\section*{Exponential filtering of mouth nonuniformity by a deep resist cavity}

\subsection*{Premises and conventions}

The cavity has a flat floor at $z=0$, its mouth at $z=L$, and vertical resist walls. Its cross-section $\Omega$, of area $|\Omega|$, is the same at every $z$. The floor is held fixed, so deposit growth during the steady transport problem is left out. A field $u$ is prescribed on the mouth. Two problems share one form.

\begin{itemize}
\item \emph{Fully depleted floor.} $u=c$ is the concentration of the depositing species. Transport is steady diffusion with uniform diffusivity $K=D$, without convection, migration or reaction in the liquid. Depletion sets $c=0$ on the floor.
\item \emph{Uniform-potential floor.} $u=\phi-\phi_{\rm floor}$ is the solution potential measured from its uniform value next to the floor. The conductivity $K=\kappa$ is uniform and the liquid carries no net charge.
\end{itemize}

The flux vector is $-K\nabla u$, and its conservation gives Laplace's equation. The walls pass no flux. Hence
\begin{equation}
\nabla^2u=0,\qquad \partial_n u=0\ \text{on the walls},\qquad u=0\ \text{at } z=0,\qquad u=m\ \text{at } z=L,
\label{eq:bvp}
\end{equation}
where $m$ is the mouth profile, a function of lateral position. Flux into the floor is counted positive:
\begin{equation}
N=K\,\partial_z u\big|_{z=0}.
\label{eq:flux}
\end{equation}
In the diffusion problem $N$ is a molar flux; in the potential problem it is a current density.

\subsection*{Step 1: lateral modes}

Let $\psi_n$ be the real eigenfunctions of the lateral Laplacian with insulating walls,
\begin{equation}
\nabla_\perp^2\psi_n=-q_n^2\psi_n,\qquad \partial_n\psi_n=0\ \text{on the walls}.
\label{eq:modes}
\end{equation}
Multiplying by $\psi_n$ and integrating by parts gives
\begin{equation}
q_n^2\int_\Omega\psi_n^2\,dA=\int_\Omega|\nabla_\perp\psi_n|^2\,dA\ \ge 0 .
\end{equation}
So $q_n$ is real and is taken nonnegative. On a connected cross-section $q=0$ belongs to the constant alone. For a bounded cross-section with regular boundary, the spectral theorem supplies a complete orthogonal set. Normalise it by
\begin{equation}
\frac1{|\Omega|}\int_\Omega\psi_m\psi_n\,dA=\delta_{mn},\qquad \psi_0=1 .
\end{equation}
Expand the mouth profile as $m=\sum_n m_n\psi_n$. Then $m_0$ is its mean, taken positive, and the terms with $n\ge1$ are its nonuniformity.

\subsection*{Step 2: depth dependence of one mode}

Define $A_n(z)=|\Omega|^{-1}\int_\Omega\psi_n u\,dA$. Both $u$ and $\psi_n$ have zero normal derivative on the walls, so Green's identity moves the lateral Laplacian from $u$ to $\psi_n$ without a boundary term:
\begin{equation}
A_n''=-\frac1{|\Omega|}\int_\Omega\psi_n\nabla_\perp^2u\,dA
=-\frac1{|\Omega|}\int_\Omega u\nabla_\perp^2\psi_n\,dA=q_n^2A_n .
\end{equation}
The end conditions are $A_n(0)=0$ and $A_n(L)=m_n$. For $q_n>0$ the general solution is a combination of $\cosh q_nz$ and $\sinh q_nz$. The floor condition removes the first, and the mouth condition fixes the second:
\begin{equation}
A_n(z)=m_n\frac{\sinh q_nz}{\sinh q_nL}.
\label{eq:profile}
\end{equation}
Differentiation at $z=0$ gives the floor flux of the mode,
\begin{equation}
\boxed{\,N_n=K m_n\,\frac{q_n}{\sinh q_nL}\,}
\label{eq:main}
\end{equation}
For $n=0$ the equation is $A_0''=0$, so $A_0=m_0z/L$ and $N_0=Km_0/L$.

The factor $q/\sinh qL$ is an inverse length: it turns a perturbation of concentration or potential into a gradient. The dimensionless filter compares relative nonuniformities,
\begin{equation}
\frac{N_n/N_0}{m_n/m_0}=T(q_nL),\qquad T(s)=\frac{s}{\sinh s}.
\label{eq:T}
\end{equation}

\subsection*{Step 3: exponential decay and the slowest mode}

Writing $\sinh s=\tfrac12e^{s}(1-e^{-2s})$ gives
\begin{equation}
\frac{q}{\sinh qL}=\frac{2q\,e^{-qL}}{1-e^{-2qL}} .
\label{eq:exp}
\end{equation}
At fixed $q$ the denominator tends to 1 as $L$ grows, and the factor tends to $2q\,e^{-qL}$. The decay is exponential with rate $q$ and prefactor $2q$. In the relative filter $T$ the prefactor is $2qL$.

The derivative of the filter is
\begin{equation}
T'(s)=\frac{\sinh s-s\cosh s}{\sinh^2s}.
\end{equation}
The function $s\cosh s-\sinh s$ vanishes at $s=0$ and has derivative $s\sinh s>0$ for $s>0$. Hence $T'<0$: the mode with the smallest nonzero $q$ is damped least.

This bounds any nonuniformity. Let $q_*$ be the smallest nonzero wavenumber present in $m$. Orthogonality turns mean squares into sums over modes, so
\begin{equation}
\frac{1}{N_0^2}\sum_{n\ge1}N_n^2=\frac1{m_0^2}\sum_{n\ge1}T(q_nL)^2m_n^2
\le T(q_*L)^2\,\frac1{m_0^2}\sum_{n\ge1}m_n^2 .
\label{eq:bound}
\end{equation}
The relative rms nonuniformity of the floor flux is at most $T(q_*L)$ times that of the mouth profile.

\emph{Prescribed mouth flux.} If the mouth flux perturbation $g_n=KA_n'(L)$ is given instead of $m_n$, the solution is still proportional to $\sinh q_nz$. The ratio of its slopes at floor and mouth gives $N_n=g_n/\cosh q_nL$. This also decays as $e^{-q_nL}$, with prefactor 2.

\subsection*{Step 4: trench of width $w$}

Take $-w/2\le x\le w/2$ and no variation along the trench. Modes even about the mid-plane are $\cos qx$. Zero slope at $x=w/2$ requires $\sin(qw/2)=0$, so
\begin{equation}
q=\frac{2\pi n}{w},\quad n=1,2,\dots\qquad\Rightarrow\qquad
\text{slowest symmetric decay } e^{-2\pi L/w}.
\end{equation}
Odd modes are $\sin qx$ with $\cos(qw/2)=0$. Their smallest wavenumber is $\pi/w$, so a side-to-side tilt decays as $e^{-\pi L/w}$. Mirror symmetry of the mouth profile excludes this more slowly decaying mode.

\subsection*{Step 5: round hole of radius $a$}

For an axisymmetric mode, \eqref{eq:modes} reads $\psi''+\psi'/r+q^2\psi=0$. The solution finite on the axis is $J_0(qr)$. Since $J_0'=-J_1$, the wall condition is
\begin{equation}
J_1(k_n)=0,\qquad q_n=k_n/a,\qquad k_1=3.83.
\end{equation}
The slowest axisymmetric disturbance decays as $\exp(-k_1L/a)$.

The tilt mode $J_1(qr)\cos\theta$ obeys $J_1'(qa)=0$. Because $J_1$ vanishes at 0 and at $k_1$, Rolle's theorem places a root of $J_1'$ between them; it is $qa=1.84$. A tilt is thus damped less than the slowest axisymmetric mode, and axial symmetry of the mouth profile excludes the tilt.

How deep must a round hole be before its filter follows the deep-cavity form $2s\,e^{-s}$, with $s=q_nL$? The figure shows $T(q_nL)$ and this form against $L/a$, for the tilt and for the slowest axisymmetric mode. In both cases the two curves have nearly merged at a depth of one radius, and the filter for the tilt lies above that for the axisymmetric mode throughout.

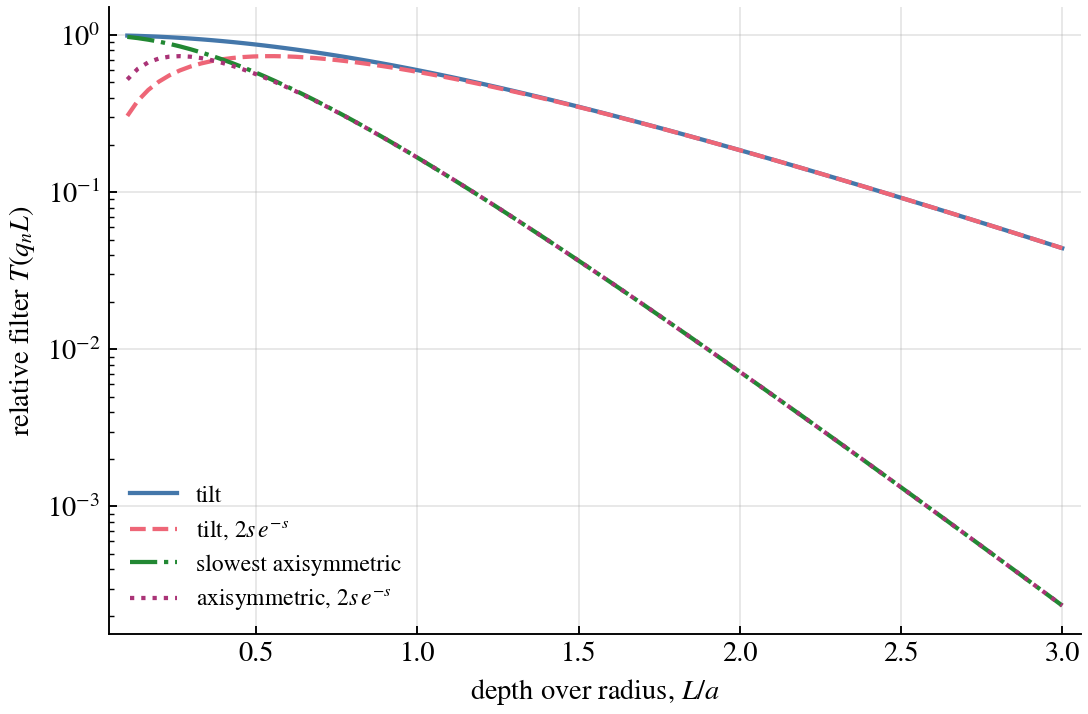

\subsection*{Illustration: gold bump cavity}

The cavity has radius $a=15\,\mu\mathrm{m}$ and depth $L=15\,\mu\mathrm{m}$. The model takes a fully depleted floor and one electron per gold atom deposited. Assumed parameters are $D=1000\,\mu\mathrm{m^2/s}$, mean mouth concentration $c_0=50\,\mathrm{mol/m^3}$, and amplitude $\varepsilon=0.1$ in the assumed mouth profile
\begin{equation}
c(r,L)=c_0\,[1+\varepsilon f(\rho)],\qquad f=2\rho^2-1,\qquad \rho=r/a .
\end{equation}
The area mean of $\rho^2$ is $1/2$, so $f$ has zero mean. The edge exceeds the centre by $2\varepsilon c_0$.

\emph{Mode coefficients.} Write $f=\sum_{n\ge1} b_nJ_0(k_n\rho)$. In the variable $\rho$ the lateral Laplacian of $f$ is 8, and $J_0(k_n\rho)$ integrates to zero over the disc. Green's identity, with $f'(1)=4$ and zero slope of the mode at $\rho=1$, gives
\begin{equation}
k_n^2\int_0^1 f\,J_0(k_n\rho)\,\rho\,d\rho=4J_0(k_n).
\end{equation}
For the norm, the Bessel recurrences give
\begin{equation}
\frac{d}{d\rho}\,\frac{\rho^2}{2}\left[J_0^2(k_n\rho)+J_1^2(k_n\rho)\right]=\rho J_0^2(k_n\rho),
\end{equation}
so $\int_0^1\rho J_0^2(k_n\rho)\,d\rho=J_0^2(k_n)/2$, because $J_1(k_n)=0$. Dividing,
\begin{equation}
b_n=\frac{8}{k_n^2J_0(k_n)} .
\end{equation}

\emph{Floor current density.} Its magnitude follows by applying \eqref{eq:T} to each mode, with $F$ the Faraday constant:
\begin{equation}
j(r)=\bar\jmath\left[1+\varepsilon\sum_{n\ge1}b_n\,T\!\left(\frac{k_nL}{a}\right)J_0(k_n\rho)\right],\qquad
\bar\jmath=\frac{FDc_0}{L}.
\end{equation}
The difference between edge and centre, relative to the mean, is
\begin{equation}
\frac{j(a)-j(0)}{\bar\jmath}=\varepsilon\sum_{n\ge1}\frac{8}{k_n^2}\left[1-\frac1{J_0(k_n)}\right] 
T\!\left(\frac{k_nL}{a}\right).
\end{equation}

\emph{Values.} The sums are truncated after $n=4$. The slowest axisymmetric mode has $T(k_1L/a)=0.166$, while the tilt mode would have 0.599.

\begin{center}
\begin{tabular}{lcc}
 & centre & edge\\
\hline
mouth concentration (mol/m$^3$) & 45 & 55\\
floor current density (mA/cm$^2$) & 31.46 & 32.46
\end{tabular}
\end{center}

The mean floor current density is 32.16 mA/cm$^2$. The edge-to-centre difference, relative to the mean, falls from 0.200 in the mouth concentration to 0.0311 in the floor current density. The cavity passes a fraction 0.155 of the assumed mouth nonuniformity.